APPENDIX. TUNNELLING ENHANCEMENT OF THERMIONIC LEAKAGE OVER A PARABOLIC CHANNEL BARRIER

Conventions and premises. Electrons move without scattering along x in one transverse mode of a gated wire, with constant effective mass m and two spin states. U(x) is the potential energy of the mode edge, with its maximum U₀ at x = 0, and ε = E − U₀ is the energy relative to that maximum. The elementary charge e is positive, k is the Boltzmann constant, h = 2πħ, and currents are given as magnitudes. The drain voltage V ≥ 0 puts the drain chemical potential at μ_D = μ_S − eV, where μ_S is that of the source. U(x) is the barrier at the applied voltages.

PROBLEM 1. THE CURVATURE FREQUENCY

Write the Hamiltonian of the parabolic barrier in dimensionless form. Express its frequency through the energy Δ by which the parabola has fallen at the edges x = ±L/2 of a gate of length L.

Solution. At the maximum U″(0) < 0. Define

ω = √(|U″(0)|/m).

The parabolic barrier is then U(x) = U₀ − ½mω²x². Introduce X = x√(mω/ħ) and P = p/√(mħω), which obey [X, P] = i. Since p²/2m = ½ħωP² and ½mω²x² = ½ħωX²,

H − U₀ = ½ħω(P² − X²).

At the gate edges Δ = ½mω²(L/2)², so that

ω = (2/L)√(2Δ/m).

At fixed Δ and m, the frequency is inversely proportional to the gate length.

PROBLEM 2. TRANSMISSION THROUGH THE PARABOLA

Find the probability 𝒯(ε) that an electron arriving from the left leaves to the right.

Solution. Define

u = (P + X)/√2,  v = (P − X)/√2.

Then [u, v] = i, and multiplying out the products gives

H − U₀ = ½ħω(uv + vu).

The Heisenberg equations are du/dt = ωu and dv/dt = −ωv. Hence

X(t) = (u e^{ωt} − v e^{−ωt})/√2.

At late times the sign of X is the sign of u, so u > 0 means that the electron ends on the right. At early times the sign of X is opposite to that of v, so v > 0 means that it came from the left. The signs of u and v are each conserved.

Let a = ε/(ħω). In the v representation u = i d/dv, and the energy equation reads

i(v dχ/dv + χ/2) = aχ.

The state arriving from the left is therefore χ(v) = v^{−ia−1/2} for v > 0 and zero for v < 0. In the u representation v = −i d/du, and the solutions of the same energy are |u|^{ia−1/2} on each half-line. These two solutions have equal normalisation, so the squared moduli of their coefficients stand in the ratio of transmission to reflection.

The coefficients follow from the Fourier transform with kernel e^{iuv}/√(2π). With a convergence factor e^{−ηv}, η > 0,

∫₀^∞ v^{−ia−1/2} e^{iuv−ηv} dv = Γ(½ − ia)(η − iu)^{ia−1/2}.

As η → 0, the argument of η − iu tends to −π/2 for u > 0 and to +π/2 for u < 0. The modulus of the power becomes |u|^{−1/2}e^{πa/2} in the first case and |u|^{−1/2}e^{−πa/2} in the second. Thus

𝒯/(1 − 𝒯) = e^{2πa},

and therefore

𝒯(ε) = 1/[1 + exp(−2πε/ħω)].

At the barrier top 𝒯 = 1/2. Far below it 𝒯 tends to exp(−2π|ε|/ħω). The semiclassical action gives the same exponent: with turning points ±x_t, where x_t = √(2|ε|/m)/ω,

(2/ħ)∫ √(2m|ε| − m²ω²x²) dx = (2/ħ)√(2m|ε|) · πx_t/2 = 2π|ε|/ħω,

the integral running from −x_t to x_t.

PROBLEM 3. THE THERMIONIC REFERENCE CURRENT

Derive the one-mode current for a general 𝒯(ε) and Boltzmann occupation. Evaluate it for classical motion, with 𝒯 = 1 above the top and 𝒯 = 0 below it.

Solution. Right-moving source states with wave number q have density 2dq/(2π) per unit length and velocity (1/ħ)dE/dq. Their product contains dE and no density of states:

I_S = (2e/h)∫ 𝒯 f_S dE.

The drain emits in the opposite direction, and at equal energy the transmission is the same both ways. Subtraction gives

I = (2e/h)∫ 𝒯(ε)(f_S − f_D) dE.

Let φ = U₀ − μ_S be the barrier height above the source chemical potential. Boltzmann occupation means

f_S = exp[−(φ + ε)/kT],  f_D = f_S exp(−eV/kT).

The current becomes

I = A ∫ 𝒯(ε) exp(−ε/kT) dε,
A = (2e/h) exp(−φ/kT)[1 − exp(−eV/kT)].

For classical motion the integral runs from 0 to ∞ and equals kT. The thermionic current is

I_th = (2e kT/h) exp(−φ/kT)[1 − exp(−eV/kT)].

PROBLEM 4. THE ENHANCEMENT FACTOR

Insert the quantum transmission and find Q = I/I_th for a parabola that continues to all energies.

Solution. The prefactor A cancels:

Q = (1/kT)∫ exp(−ε/kT)/[1 + exp(−2πε/ħω)] dε,

with the integral taken from −∞ to ∞. Substitute z = 2πε/ħω and s = ħω/(2πkT). Then Q = sJ(s), where

J(s) = ∫ e^{−sz}/(1 + e^{−z}) dz.

For z → ∞ the integrand falls as e^{−sz}. For z → −∞ it behaves as e^{(1−s)z}. The integral converges for 0 < s < 1.

Call the integrand g(z) and integrate it around the rectangle with horizontal sides Im z = 0 and Im z = 2π. The vertical sides contribute nothing in the limit of infinite width. On the upper side g(z + 2πi) = e^{−2πis}g(z). The enclosed pole at z = iπ has residue e^{−iπs}, because the derivative of 1 + e^{−z} equals 1 there. The residue theorem gives

(1 − e^{−2πis})J = 2πi e^{−iπs},  hence J = π/sin(πs).

With x = πs the enhancement is

Q = x/sin x,  x = ħω/(2kT),  0 < x < π.

Since sin x < x in this range, Q > 1. The derivative of Q is (sin x − x cos x)/sin²x. Its numerator vanishes at x = 0 and has the positive derivative x sin x, so Q grows with x. For small x the expansion starts as

Q = 1 + x²/6 + …

If the gate shifts U₀ without changing ω, Q stays fixed and the logarithmic slope of the current with barrier height, −1/kT, is the thermionic one.

PROBLEM 5. THE ENERGIES THAT CARRY THE CURRENT

Find the mean energy of the transmitted current and the temperature at which half of the current passes below the barrier top.

Solution. The normalised distribution of the current over z is

w(z) = [sin(πs)/π] e^{−sz}/(1 + e^{−z}).

Differentiating J under the integral sign gives the mean of z as −d ln J/ds = π cot(πs). In energy units

ε̄ = (ħω/2) cot x.

For ħω → 0 this tends to kT, the thermionic value. Now define

T_c = ħω/(2πk),  so that s = T_c/T and x = πT_c/T.

Reflecting z in the lower half of the distribution brings both parts of J to the range from 0 to ∞:

below the top: ∫₀^∞ e^{−(1−s)z}/(1 + e^{−z}) dz,
above the top: ∫₀^∞ e^{−sz}/(1 + e^{−z}) dz.

They are equal at s = 1/2, that is at T = 2T_c, where ε̄ = 0 as well. For T_c < T < 2T_c the lower part is the larger, and the mean energy lies below the barrier top.

As T falls to T_c, x tends to π and sin x tends to π − x. Then Q approaches T/(T − T_c) and diverges, while ε̄ tends to −∞.

The mean energy also fixes the activation energy of the current. For φ and ω independent of temperature, differentiation of ln I with respect to 1/kT gives

E_act = −d ln I/d(1/kT) = φ + ε̄ − eV/[exp(eV/kT) − 1].

The thermionic current has kT in place of ε̄.

PROBLEM 6. A BARRIER OF FINITE DEPTH

Let the source band begin at ε = −D. Keep the parabolic transmission and Boltzmann occupation above this energy, and set the current below it to zero. What replaces the divergence at T_c?

Solution. With Z = 2πD/ħω the enhancement is

Q_D = s ∫_{−Z}^∞ e^{−sz}/(1 + e^{−z}) dz,

which is finite for every s > 0. For s < 1 the part removed from x/sin x is

Q − Q_D = s ∫_{−∞}^{−Z} e^{(1−s)z}/(1 + e^z) dz < [s/(1 − s)] e^{−(1−s)Z}.

This bound states how deep the parabola must reach for the closed formula to hold to a chosen accuracy. At T = T_c, where s = 1, the integrand is 1/(1 + e^z), and

Q_D = ln[1 + exp(2πD/ħω)].

The integrand tends to 1 far below the top, so equal energy intervals there contribute equally. For T < T_c, the logarithmic derivative of the integrand, 1 − s − e^z/(1 + e^z), is negative at every z. The integrand is then largest at the band bottom: deep tunnelling has replaced transport near the barrier top. The divergence of x/sin x thus belongs to the infinitely deep parabola, and T_c marks the change of regime.

PROBLEM 7. A SILICON WIRE WITH AN 8 NM GATE AT 150 K

Evaluate the enhancement for a model silicon wire with gate length L = 8 nm at T = 150 K. The assumed parameters are a transport mass of 0.2 electron masses, a parabola that falls by Δ = 50 meV at the gate edges, a barrier height φ = 250 meV above μ_S, a source band bottom at D = 300 meV below the barrier top, and a drain voltage of 0.5 V. Check the result with Fermi–Dirac occupation and the finite band bottom.

Solution. The results below are those of the model with these parameters. Problem 1 gives

ω = 7.41 × 10¹³ s⁻¹,  ħω = 48.8 meV.

The thermal energy is kT = 12.9 meV. Hence

x = ħω/(2kT) = 1.89,
T_c = ħω/(2πk) = 90.1 K.

The operating temperature lies above T_c, so the closed formula converges:

Q = x/sin x = 1.99.

The one-mode currents are

I_th = 3.99 × 10⁻¹⁵ A,
I = Q I_th = 7.93 × 10⁻¹⁵ A.

If several identical modes conduct, both currents are multiplied by their number and Q is unchanged.

The temperature also lies below 2T_c. According to Problem 5, more than half of the current therefore passes below the barrier top. Integration of w(z) over z < 0 gives the fraction 61.7 %. The mean energy is ε̄ = −8.00 meV relative to the top. The activation energy is 242 meV, compared with 263 meV for the thermionic current over the same barrier.

To bring the current back to I_th at fixed curvature, the barrier must rise by

δφ = kT ln Q = 8.87 meV.

With all barrier parameters held fixed, temperature changes the result as follows.

T (K) | x | x/sin x | ε̄ (meV)
150 | 1.89 | 1.99 | −8.00
200 | 1.42 | 1.43 | 3.82
300 | 0.944 | 1.17 | 17.7

Now the check of the premises. The parabola reaches the source band bottom at the distance

(L/2)√(D/Δ) = 9.80 nm

from the barrier top, so in this model it extends beyond the gate edges. The drain band bottom of identical contacts lies lower by eV, and the source band bottom therefore limits the current. Keep the parabolic transmission for ε > −D and use

f_S = 1/{1 + exp[(φ + ε)/kT]},
f_D = 1/{1 + exp[(φ + ε + eV)/kT]}.

Numerical integration of the current formula of Problem 3, divided by I_th, gives 1.99. It agrees with x/sin x within a relative tolerance of 0.0001. For these parameters, neither the Boltzmann occupation nor the continuation of the parabola below the band bottom alters the enhancement beyond that tolerance.

The gate length enters through ω. Combining Problems 1 and 4 gives

x = [ħ/(L kT)]√(2Δ/m).

At fixed Δ, m and T, the limit x = π is reached at the gate length

L_c = [ħ/(πkT)]√(2Δ/m) = 4.81 nm.

At 150 K the model wire with its 8 nm gate is longer than L_c, and its leakage is the thermionic current multiplied by x/sin x = 1.99. At L_c the infinite parabola with Boltzmann occupation gives no finite current.

Gate length L is varied in the figure, which shows the enhancement from x/sin x and from the numerical integration with Fermi–Dirac occupation and the finite band bottom, at fixed T = 150 K, m = 0.2 electron masses, Δ = 50 meV, φ = 250 meV, D = 300 meV and V = 0.5 V. For long gates the two curves coincide and fall towards the thermionic value 1. As L decreases towards L_c = 4.81 nm they separate, and x/sin x rises far more steeply than the numerical result.

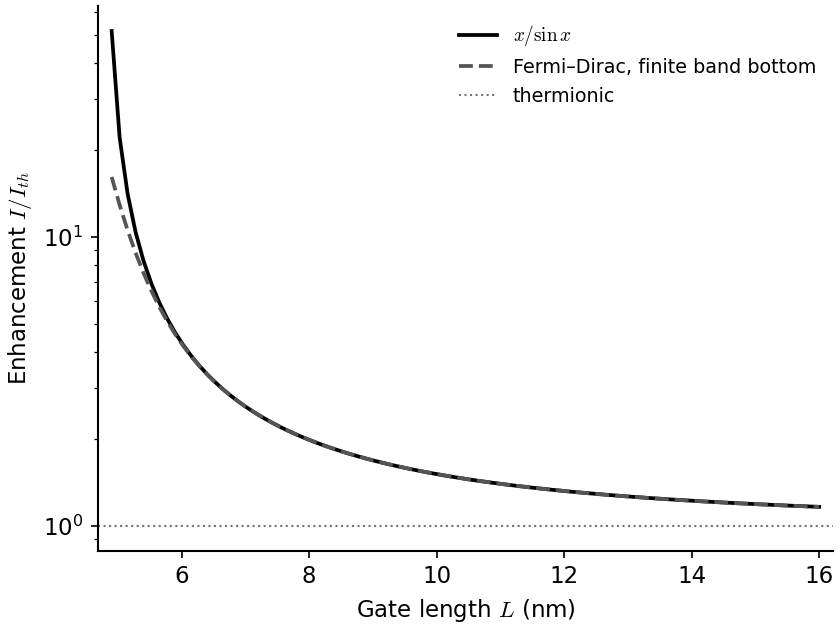

